SOLUTION KEY: OXIDE THICKNESS ON TWO FACES OF SILICON CARBIDE

QUESTION

An a-face wafer and a Si-face wafer of silicon carbide are oxidised together at 1300 °C to form gate oxides. Both surfaces are bare at time t = 0. Index 1 denotes the a-face and index 2 the Si-face. The oxide thickness xᵢ on face i obeys the linear-parabolic rate law

dxᵢ/dt = B/(Aᵢ + 2xᵢ), xᵢ(0) = 0, i = 1, 2. (1)

The parabolic rate constant B is positive and common to both faces. The lengths Aᵢ are constant, with 0 < A₁ < A₂, so the a-face is the fast face of this model. The linear rate constant of face i is B/Aᵢ. Define the thickness ratio R = x₁/x₂ and the thickness difference Δ = x₁ − x₂.

(a) Show, by two different methods, that R falls steadily from A₂/A₁ at short times to 1 at long times, and that Δ rises steadily from 0 towards (A₂ − A₁)/2.

(b) State what each method assumes.

(c) Evaluate the result for a model with the assumed parameters A₁ = 100 nm, A₂ = 300 nm and B = 5 nm²/s. Find the time at which R has fallen to 1.5, and a time that is sufficient for Δ to be within 10 % of its limit.

ANSWER TO (a), FIRST METHOD: SOLVE FOR THE THICKNESS AS A FUNCTION OF TIME

Step 1. The thickness.
With B constant, separate the variables in (1) and integrate from the bare surface:

∫₀^xᵢ (Aᵢ + 2x) dx = B ∫₀ᵗ dt′,

xᵢ² + Aᵢxᵢ = Bt. (2)

This quadratic has one non-negative root. Write

Sᵢ = √(Aᵢ² + 4Bt). (3)

Then

xᵢ = (Sᵢ − Aᵢ)/2 = 2Bt/(Aᵢ + Sᵢ). (4)

The second form follows from (Sᵢ − Aᵢ)(Sᵢ + Aᵢ) = 4Bt.

Step 2. The two limits of the ratio.
Divide the second form of (4) for face 1 by that for face 2. The factor 2Bt cancels:

R = (A₂ + S₂)/(A₁ + S₁). (5)

As t → 0, Sᵢ → Aᵢ, so

R → 2A₂/(2A₁) = A₂/A₁ = (B/A₁)/(B/A₂).

This is the ratio of the linear rate constants, fast face over slow face.

As t → ∞, divide numerator and denominator of (5) by 2√(Bt). Each Aᵢ/(2√(Bt)) tends to 0 and each Sᵢ/(2√(Bt)) tends to 1, so R → 1.

Step 3. The ratio falls at every time.
From the first form of (4), Aᵢ + 2xᵢ = Sᵢ, so (1) reads dxᵢ/dt = B/Sᵢ. Divide by the second form of (4):

d(ln xᵢ)/dt = (B/Sᵢ)(Aᵢ + Sᵢ)/(2Bt) = (1 + Aᵢ/Sᵢ)/(2t).

Subtract the result for face 2 from that for face 1:

d(ln R)/dt = (A₁/S₁ − A₂/S₂)/(2t). (6)

For t > 0,

Aᵢ/Sᵢ = 1/√(1 + 4Bt/Aᵢ²),

which increases with Aᵢ. Since A₁ < A₂, the bracket in (6) is negative. Hence R decreases strictly for all t > 0.

Step 4. The difference.
The first form of (4) gives

Δ = (A₂ − A₁)/2 − (S₂ − S₁)/2.

By (3), S₂² − S₁² = A₂² − A₁². Therefore

Δ = (A₂ − A₁)/2 − (A₂² − A₁²)/[2(S₁ + S₂)]. (7)

At t = 0 the sum S₁ + S₂ equals A₁ + A₂, and the two terms cancel, so Δ = 0. As t grows, S₁ + S₂ increases without bound. The subtracted term is positive and decreases to 0. Thus Δ rises strictly and approaches (A₂ − A₁)/2 from below. This completes the first derivation.

ANSWER TO (a), SECOND METHOD: ELIMINATE TIME AND USE THE RATIO AS PARAMETER

Step 1. The growth path.
Divide the rate law (1) of face 1 by that of face 2. The common B cancels:

dx₁/dx₂ = (A₂ + 2x₂)/(A₁ + 2x₁). (8)

Separate the variables and integrate from the common starting point x₁ = x₂ = 0:

x₁² + A₁x₁ = x₂² + A₂x₂. (9)

Equation (9) is the path of the pair of thicknesses. It contains neither time nor B.

Step 2. The permitted range of R.
For x₂ > 0, A₂ > A₁ gives

x₁(x₁ + A₁) = x₂(x₂ + A₂) > x₂(x₂ + A₁).

The function x(x + A₁) increases for x ≥ 0, so x₁ > x₂ and R > 1.

Now put x₁ = Rx₂ into (9) and divide by x₂:

R²x₂ + A₁R = x₂ + A₂,

x₂ = (A₂ − A₁R)/(R² − 1). (10)

Since x₂ > 0 and R > 1, the numerator must be positive. Hence 1 < R < A₂/A₁.

Step 3. The course of R.
On this interval the numerator of (10) is positive and decreases with R, while the denominator is positive and increases with R. So x₂ is a continuous, strictly decreasing function of R. It tends to 0 as R → A₂/A₁ and to infinity as R → 1.

Read in the opposite direction, R falls strictly from A₂/A₁ to 1 as x₂ grows from 0 to infinity. It remains to show that x₂ runs through this whole range in time. Integration of (1) for face 2 gives

x₂² + A₂x₂ = M(t), M(t) = ∫₀ᵗ B dt′. (11)

For constant B, M = Bt, which rises from 0 without bound. The left side of (11) increases with x₂, so x₂ does the same. The short-time limit of R is therefore A₂/A₁ and its long-time limit is 1.

Step 4. The difference.
Since Δ = (R − 1)x₂ and R² − 1 = (R − 1)(R + 1), equation (10) gives

Δ = (A₂ − A₁R)/(R + 1). (12)

As R falls, the numerator increases and the denominator decreases, so Δ rises. At the short-time end, R → A₂/A₁ gives Δ → 0. At the long-time end, R → 1 gives

Δ → (A₂ − A₁)/2.

This completes the second derivation. A ratio that tends to 1 is compatible with a nonzero limiting difference because R − 1 = Δ/x₂, where Δ stays bounded while x₂ grows without bound.

ANSWER TO (b): WHAT EACH METHOD ASSUMES

Both methods assume the rate law (1), bare surfaces at t = 0, constant lengths A₁ < A₂, and the same B on both faces.

The first method also assumes that B is constant in time. This premise enters at (2), where the integral of B is written as Bt. In return, the method gives both thicknesses explicitly at any chosen time.

The second method needs B to be common to the faces at each instant, but B may vary with time. The quotient (8) is then unchanged. The full fall of R to 1 requires B > 0 and an integral M(t) that grows without bound. If M(t) instead approaches a finite value, (11) keeps x₂ finite, and (10) then keeps R above 1.

The bare-surface premise fixes the short-time limit. If both faces instead start with the same oxide thickness x₀ > 0, the ratio starts at 1 and not at A₂/A₁.

ANSWER TO (c): NUMERICAL EVALUATION

The numbers below are results of the model with the assumed A₁, A₂ and B.

Limits.
The linear rate constants are B/A₁ = 0.0500 nm/s and B/A₂ = 0.0167 nm/s. Their ratio, the short-time limit of R, is 3. The long-time limit of Δ is 100 nm.

Time scales.
In (3), the terms Aᵢ² and 4Bt are equal at τᵢ = Aᵢ²/(4B). This gives τ₁ = 500 s for the a-face and τ₂ = 4500 s for the Si-face. The short-time limit of R requires t ≪ τ₁, and the long-time limit requires t ≫ τ₂.

Values from (4).

t = 10 s: x₁ = 0.498 nm, x₂ = 0.167 nm, R = 2.99, Δ = 0.331 nm.

t = 3600 s: x₁ = 93.2 nm, x₂ = 51.2 nm, R = 1.82, Δ = 41.9 nm.

t = 100000 s: x₁ = 659 nm, x₂ = 573 nm, R = 1.15, Δ = 86.0 nm.

t = 10000000 s: x₁ = 7020 nm, x₂ = 6920 nm, R = 1.01, Δ = 98.6 nm.

The run of 3600 s lies between τ₁ and τ₂. Its thickness difference is less than half of the limiting value, so (A₂ − A₁)/2 must not be used as the difference for that run.

The fall of R is compared with the rise of Δ, as a fraction of its limit (A₂ − A₁)/2, in the plot against time for A₁ = 100 nm, A₂ = 300 nm and B = 5 nm²/s. R leaves its short-time limit around τ₁, while Δ is still below half of its limit at τ₂ and approaches that limit only at much longer times.

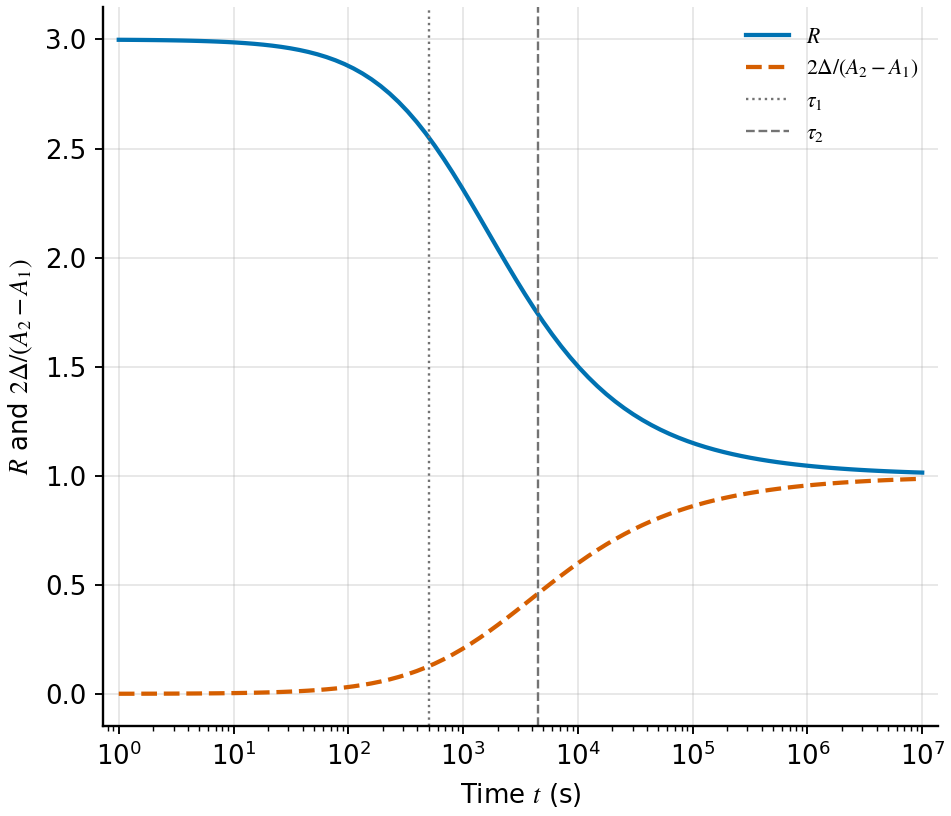

Time at which R = 1.5.
Equation (10) gives the Si-face thickness x₂ = 120 nm, and x₁ = Rx₂ = 180 nm. With constant B, (11) then gives

t = (x₂² + A₂x₂)/B = 10080 s.

Time sufficient for Δ to be close to its limit.
For t > 0, both S₁ and S₂ exceed 2√(Bt). The subtracted term in (7) is therefore smaller than

(A₂² − A₁²)/(8√(Bt)).

Let f be the permitted fractional shortfall of Δ. It is sufficient that this bound does not exceed f(A₂ − A₁)/2. Cancel the factor A₂ − A₁ and solve for t:

t ≥ (A₁ + A₂)²/(16f²B). (13)

For f = 10 %, the right side is 2.00 × 10⁵ s. At that time (4) gives x₂ = 861 nm and Δ = 90.1 nm, which is within the required margin of 100 nm.

FINAL RESULT

For bare initial surfaces, common B and A₁ < A₂:

x₁/x₂ falls from A₂/A₁ to 1,

x₁ − x₂ rises from 0 towards (A₂ − A₁)/2.